# Neutrals born in a deceleration gap: the thin-gas assumption

An ion that captures an electron inside a deceleration gap no longer feels the field. It leaves with more than the intended energy and carries no charge for a current measurement to register. The simplest spectrum of these neutrals rests on a thin-gas assumption, which sets both their number and the shape of their distribution.

## Model

Singly charged ions enter at $x=0$ with energy $E_1$. A uniform field slows them to $E_2>0$ at $x=L$. With $\Delta E=E_1-E_2$, an ion that has not collided has energy

$$E=E_1-u\,\Delta E,\qquad u=x/L .$$

The gas has uniform number density $n$. Each beam particle is either singly charged or neutral, and a collision switches its charge state without changing its velocity. Ions capture an electron with cross section $\sigma$. Neutrals are stripped back to ions with cross section $\sigma_s$. The yield $F$ is the number of neutrals crossing the exit plane per incident ion.

## Where the assumption enters

An ion is neutralised in a slice $dx$ with probability $n\sigma\,dx$. To leave as a neutral after a single collision, it must reach the slice as an ion, with probability $P_+$, and then escape stripping, with probability $P_0$:

$$dF=P_+\,n\sigma\,dx\,P_0 .$$

**The thin-gas assumption sets $P_+=P_0=1$.** Since $|dE/dx|=\Delta E/L$,

$$\frac{dF}{dE}=\frac{n\,\sigma(E)\,L}{\Delta E},\qquad E_2<E<E_1 .$$

From here on, both cross sections are taken as independent of energy. Define the collision thicknesses

$$\tau=n\sigma L,\qquad \tau_s=n\sigma_s L .$$

The thin-gas spectrum is then flat, with yield $F_0=\tau$ and mean energy $\bar E_0=(E_1+E_2)/2$.

## The first correction

An ion survives to $u$ with probability $P_+=e^{-\tau u}$. A neutral born there survives the rest of the gap with probability $P_0=e^{-\tau_s(1-u)}$. Any other history ending in a neutral needs at least three collisions and contributes at order $n^3$. Expanding the exponentials for $\tau,\tau_s\ll1$ therefore gives the spectrum through order $n^2$:

$$\frac{dF}{dE}\simeq\frac{\tau}{\Delta E}\left[1-\tau u-\tau_s(1-u)\right],\qquad u=\frac{E_1-E}{\Delta E}.$$

Depletion of the ion beam lowers the $E_2$ end by the fraction $\tau$. Stripping lowers the $E_1$ end by the fraction $\tau_s$, because those neutrals have the whole gap still to cross.

Integrating over energy gives

$$\boxed{F\simeq\tau\left(1-\frac{\tau+\tau_s}{2}\right)}$$

The mean of $u$ over the neutrals is

$$\langle u\rangle\simeq\frac{\tfrac12-\tfrac{\tau}{3}-\tfrac{\tau_s}{6}}{1-\tfrac{\tau+\tau_s}{2}}\simeq\frac12-\frac{\tau-\tau_s}{12},$$

so their mean energy is

$$\boxed{\bar E\simeq\bar E_0+\frac{\Delta E}{12}\,(\tau-\tau_s)}$$

The two processes add in the yield and oppose each other in the mean energy. For $\sigma=\sigma_s$ the spectrum stays flat at this order while the yield falls, so flatness does not establish that the gas is thin.

## Checking against all collision orders

A particle that leaves neutral has undergone $k+1$ captures and $k$ strippings, with $k=0,1,2,\dots$ In a uniform field it loses the energy $u\,\Delta E$, where $u$ now means the total fraction of the gap crossed as an ion.

The collisions contribute a factor $\tau^{k+1}\tau_s^k$. Integrating over the divisions of $u$ into $k+1$ charged stretches gives $u^k/k!$, and the neutral stretches give $(1-u)^k/k!$. The survival factors multiply to the same exponential as before. The sum over $k$ is the series of the modified Bessel function $I_0$:

$$\frac{dF}{dE}=\frac{\tau}{\Delta E}\,e^{-\tau u-\tau_s(1-u)}\,I_0\!\left(2\sqrt{\tau\tau_s\,u(1-u)}\right).$$

The total follows from the rate equation for the neutral fraction $f(x)$, namely $df/dx=n\sigma(1-f)-n\sigma_s f$ with $f(0)=0$:

$$F=f(L)=\tau\,\frac{1-e^{-(\tau+\tau_s)}}{\tau+\tau_s}.$$

## Size for In⁺ in nitrogen

Take In⁺ slowed from 20 keV to 8 keV, so that $\bar E_0$ is 14 keV. Assume a gap length of 10 cm, a capture cross section of 5 × 10⁻¹⁶ cm² and a stripping cross section of 2 × 10⁻¹⁶ cm². Treat the nitrogen as an ideal gas, $n=p/k_BT$, at an assumed 300 K and three assumed pressures $p$. The results belong to this model. The all-orders mean comes from numerical integration of the Bessel-function spectrum.

| Pressure (Pa) | 0.001 | 0.01 | 0.1 |
|---|---|---|---|
| Thin-gas yield $F_0$ (%) | 0.121 | 1.21 | 12.1 |
| $F/F_0-1$, first correction (%) | −0.0845 | −0.845 | −8.45 |
| $F/F_0-1$, all orders (%) | −0.0845 | −0.840 | −7.99 |
| $\bar E-\bar E_0$, first correction (eV) | 0.724 | 7.24 | 72.4 |
| $\bar E-\bar E_0$, all orders (eV) | 0.724 | 7.24 | 72.4 |

Even at the highest pressure, the corrected yield lies within 1 % of the all-orders yield, and the mean energy moves by less than 1 %.

How far does the spectrum depart from its thin-gas form at 0.1 Pa, where $\tau$ is 0.121 and $\tau_s$ is 0.0483? The first correction and the all-orders spectrum lie close together and below the thin-gas line, lowest at the $E_2$ end, and this tilt raises the mean energy by only 72.4 eV. With $\sigma_s$ raised to equal $\sigma$ at the same pressure, the all-orders spectrum is nearly flat again, although the yield is lower still.

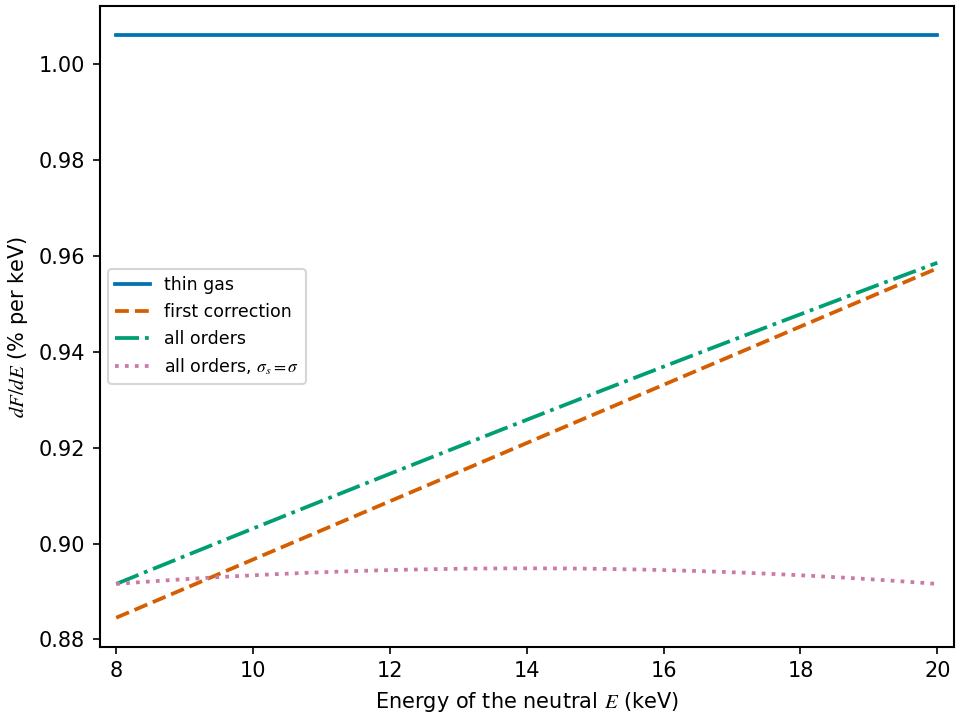

The smaller effect on the mean does not depend on the assumed cross sections. Because $|\tau-\tau_s|\le\tau+\tau_s$, the first corrections obey

$$\frac{|\bar E-\bar E_0|}{\bar E_0}\le\frac{\Delta E}{6\bar E_0}\,\frac{|F-F_0|}{F_0},$$

and the prefactor is 1/7 for these beam energies. For the same fractional tolerance on yield and mean energy, the yield therefore sets the tighter of the two pressure limits. The first correction to the yield stays below a chosen small fraction $\delta$ when

$$p<\frac{2\,\delta\,k_BT}{(\sigma+\sigma_s)\,L}.$$

For a yield tolerance of 1 %, the limit in this model gap is 0.0118 Pa.